## Compaction lifetime

A silica homogeniser in the illuminator of a pulsed exposure tool compacts under its own illumination. The operator can change the repetition rate, the pulse energy, the pulse shape or the cross-section of the rod. For each change, does the time to a set compaction limit grow or shrink, and by what factor?

### Model and starting point

Let $X$ be the relative density increase, counted positive. The rod is a model system with uniform fluence over its section and along its length. After $N$ equal pulses of fluence $F$ and effective duration $T$, its compaction is taken to be

$$X=K\left(\frac{D}{D_0}\right)^{b},\qquad D=\frac{NF^2}{T}.$$

The reference dose $D_0$ makes the bracket dimensionless, so that $K$ is the compaction at $D=D_0$. The effective duration is defined through the intensity $I(\tau)$ within one pulse:

$$F=\int I\,d\tau,\qquad T=\frac{F^2}{\int I^2\,d\tau}.$$

Hence $F^2/T=\int I^2\,d\tau$, and each pulse adds this integral to the dose $D$. For a rectangular pulse $T$ is its full length.

The laser fires without pause at the rate $f$. In a time $t$ it delivers $N=ft$ pulses, and the average power density is $J=fF$. Substitution gives

$$D=\frac{ft\,(J/f)^2}{T}=\frac{J^2t}{fT}.$$

Setting $X$ equal to the limit and solving for the time yields the lifetime

$$t=D_0\left(\frac{X}{K}\right)^{1/b}\frac{fT}{J^2}.$$

The same result reads, with fluence held fixed instead of power density,

$$t=D_0\left(\frac{X}{K}\right)^{1/b}\frac{T}{fF^2}.$$

The two forms are equal because $J=fF$, yet $f$ stands in the numerator of one and in the denominator of the other. A prediction about the rate therefore needs a statement of what is held fixed.

The starting point has $f=$ 6000 s⁻¹, $J=$ 12 W/cm², $T=$ 40 ns and a limit $X=$ 5 × 10⁻⁵. The material parameters are assumed: $b=$ 0.6, $K=$ 2 × 10⁻⁷, and a reference dose $D_0$ equal to that of 10⁶ pulses of 1 mJ/cm² with an effective duration of 1 ns. The fluence is then 2 mJ/cm². The limit is reached after $t_0=$ 4590 h, or 9.92 × 10¹⁰ pulses. These times belong to the model with its assumed parameters.

In each case below, quantities that are not mentioned keep their starting values.

### Change 1: double the rate at fixed average power

**Reasoning.** At fixed $J$, twice as many pulses share the same energy, so each carries half the fluence. The dose per pulse goes as $F^2$ and falls to a quarter. Twice as many pulses arrive per second, so the dose per second falls to one half. The lifetime should double.

**Calculation.** With $f\to2f$ and $J$ fixed,

$$\frac{t}{t_0}=\frac{2f}{f}=2.$$

The new lifetime is 9190 h. The number of pulses to the limit rises by a factor of 4, since both the rate and the time have doubled.

### Change 2: double the rate at fixed fluence

**Reasoning.** Each pulse now does the same damage as before. The limit is reached after the same number of pulses, and these arrive in half the time. The lifetime should halve, although the change in rate is the same as in Change 1.

**Calculation.** Here $f\to2f$ and $J\to2J$, so

$$\frac{t}{t_0}=\frac{2}{2^2}=\frac12.$$

The new lifetime is 2300 h. The energy per area delivered up to the limit, $H=Jt$, is unchanged: twice the power density acts for half the time.

### Change 3: double the pulse energy at fixed rate

**Reasoning.** The average power density doubles as in Change 2, but now through the fluence. Each pulse adds four times the dose, and the pulses come as often as before. The lifetime should fall to a quarter.

**Calculation.** With $J\to2J$ at fixed $f$ and $T$,

$$\frac{t}{t_0}=\frac{1}{2^2}=\frac14.$$

The new lifetime is 1150 h. The energy per area up to the limit is halved, because $H\propto J\cdot J^{-2}=J^{-1}$. Comparison with Change 2 shows that a doubled power costs a factor of 2 in lifetime if it comes from the rate, and a factor of 4 if it comes from the pulse energy.

The plot below shows the lifetime against the average power density for both routes, one at a fixed fluence of 2 mJ/cm² and the other at a fixed rate of 6000 s⁻¹, with $T=$ 40 ns and the starting compaction limit in both. The curves cross at the starting point, and the one for varied pulse energy is twice as steep on the logarithmic axes. Above the starting power density, raising the rate therefore leaves the longer lifetime; below it, lowering the pulse energy does.

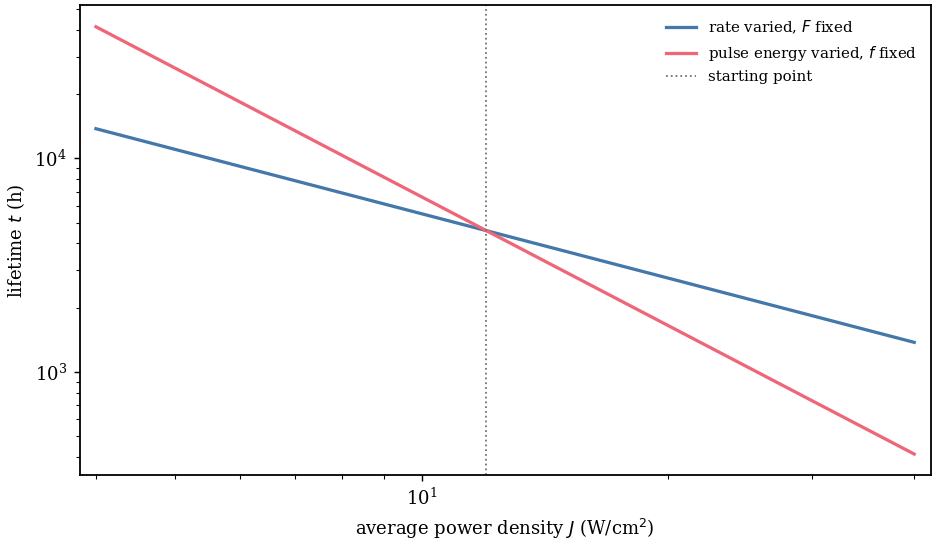

### Change 4: add a delayed copy of the pulse

A lossless pulse stretcher divides each pulse into two copies of equal energy and delays one by $\Delta$. Their intensities are taken to add without an interference term. The pulse is taken to be Gaussian, and the delay is half the effective duration, $\Delta=T/2=$ 20 ns.

**Reasoning.** The fluence and the average power stay fixed, while the energy is spread over a longer time. The integral of $I^2$ falls, so the lifetime grows. If the copies did not overlap, each would contribute a quarter of the original integral, and their sum would be one half. The lifetime would then double. With zero delay nothing would change. For partly overlapping copies the factor must lie between 1 and 2.

**Calculation.** A Gaussian pulse of fluence $F$ and effective duration $T$ is

$$I(\tau)=\frac{\sqrt2\,F}{T}\,e^{-2\pi\tau^2/T^2}.$$

The overlap of the pulse with its delayed copy is

$$\int I(\tau)I(\tau-\Delta)\,d\tau=\frac{F^2}{T}\,e^{-\pi\Delta^2/T^2}.$$

The stretched pulse is $I'(\tau)=\tfrac12[I(\tau)+I(\tau-\Delta)]$. Squaring it gives two equal self-terms and two equal overlap terms, each with weight $\tfrac14$:

$$\int I'^2\,d\tau=\frac{F^2}{2T}\left(1+e^{-\pi\Delta^2/T^2}\right).$$

The new effective duration $T'$ follows from its definition, and at fixed $f$ and $J$ the lifetime is proportional to it:

$$\frac{t}{t_0}=\frac{T'}{T}=\frac{2}{1+e^{-\pi\Delta^2/T^2}}.$$

For $\Delta=T/2$ the factor is 1.37, and the lifetime is 6310 h.

### Change 5: widen the rod at fixed total power

The rod has a square section. Its side is made larger by the factor $6/5$, and the beam fills the new section uniformly with the same total power.

**Reasoning.** The area grows as the square of the side, so the power density falls as the inverse square. The lifetime goes as $J^{-2}$. It should therefore grow as the fourth power of the side, and a modest widening should about double it.

**Calculation.** With $J\to(5/6)^2J$,

$$\frac{t}{t_0}=\left(\frac65\right)^4,$$

which equals 2.07. The new lifetime is 9520 h.

### Change 6: halve the permitted compaction

**Reasoning.** At constant operating conditions $D$ is proportional to time, so $X\propto t^b$. Since the assumed $b$ is below 1, compaction grows fastest at the start and then slows. The first half of the permitted compaction is reached before half of the original lifetime has passed. The lifetime should fall by more than a factor of 2.

**Calculation.** With $X\to X/2$,

$$\frac{t}{t_0}=2^{-1/b}.$$

The factor is 0.315, and the new lifetime is 1450 h. Conversely, at the time $t_0/2$ the compaction has reached a fraction $2^{-b}=$ 0.660 of the original limit. A compaction reading must be converted to dose before it is used to state the fraction of life consumed:

$$\frac{t}{t_0}=\left(\frac{X(t)}{X}\right)^{1/b}.$$

### Change 7: double the pulse energy halfway through life

The rod runs at the starting conditions for $t_0/2$. The pulse energy is then doubled at fixed rate. The added premise is that compaction depends on the summed dose of all pulses, with the same $K$ and $b$ before and after the change.

**Reasoning.** Half of the permitted dose remains at the change. It is then used up four times as fast, so the second stage lasts a quarter of the time that was left. The total lifetime should lie between that of Change 3 and the original one.

**Calculation.** The second stage lasts $\tfrac14\cdot\tfrac12t_0=\tfrac18t_0$. The total is

$$\frac{t}{t_0}=\frac12+\frac18=\frac58,$$

or 2870 h. The remaining time after the change is 574 h. The exponent $b$ does not enter the ratio $t/t_0$, because half of $t_0$ corresponds to half of the permitted dose for any $b$.

### Change 8: raise the power and stretch the pulse

The pulse energy is raised by the factor $3/2$ at fixed rate. A lossless stretcher then produces $m$ equal copies that do not overlap. How many copies keep the lifetime from falling below $t_0$?

**Reasoning.** The higher fluence raises the dose per pulse by $(3/2)^2=9/4$. Each copy carries $1/m$ of the energy and contributes $1/m^2$ of the unstretched integral of $I^2$. The $m$ copies together contribute $1/m$, so $T$ grows by the factor $m$. Two copies fall short of the required $9/4$, while three exceed it.

**Calculation.** The combined factor is

$$\frac{t}{t_0}=\frac{m}{(3/2)^2}=\frac{4m}{9}.$$

It is $8/9$ for $m=2$ and $4/3$ for $m=3$. With three copies the lifetime is 6120 h at one and a half times the starting power.

### Lifetime and delivered energy

The last column gives the energy per area delivered up to the limit, relative to the starting value $H_0=Jt_0$. In Change 7 it is the sum over both stages, $\tfrac12+2\cdot\tfrac18=\tfrac34$.

| Change | $t/t_0$ | $H/H_0$ |
|---|---:|---:|
| 1. Rate doubled, $J$ fixed | 2 | 2 |
| 2. Rate doubled, $F$ fixed | 1/2 | 1 |
| 3. Pulse energy doubled, $f$ fixed | 1/4 | 1/2 |
| 4. Copy delayed by $T/2$ | 1.37 | 1.37 |
| 5. Side of rod times 6/5 | 2.07 | 1.44 |
| 6. Limit halved | 0.315 | 0.315 |
| 7. Pulse energy doubled at $t_0/2$ | 5/8 | 3/4 |
| 8. Pulse energy times 3/2, three copies | 4/3 | 2 |

Changes 2 and 3 have the same final power density but different lifetimes. Average power alone therefore does not fix the compaction lifetime: the product $fT$ must be given as well.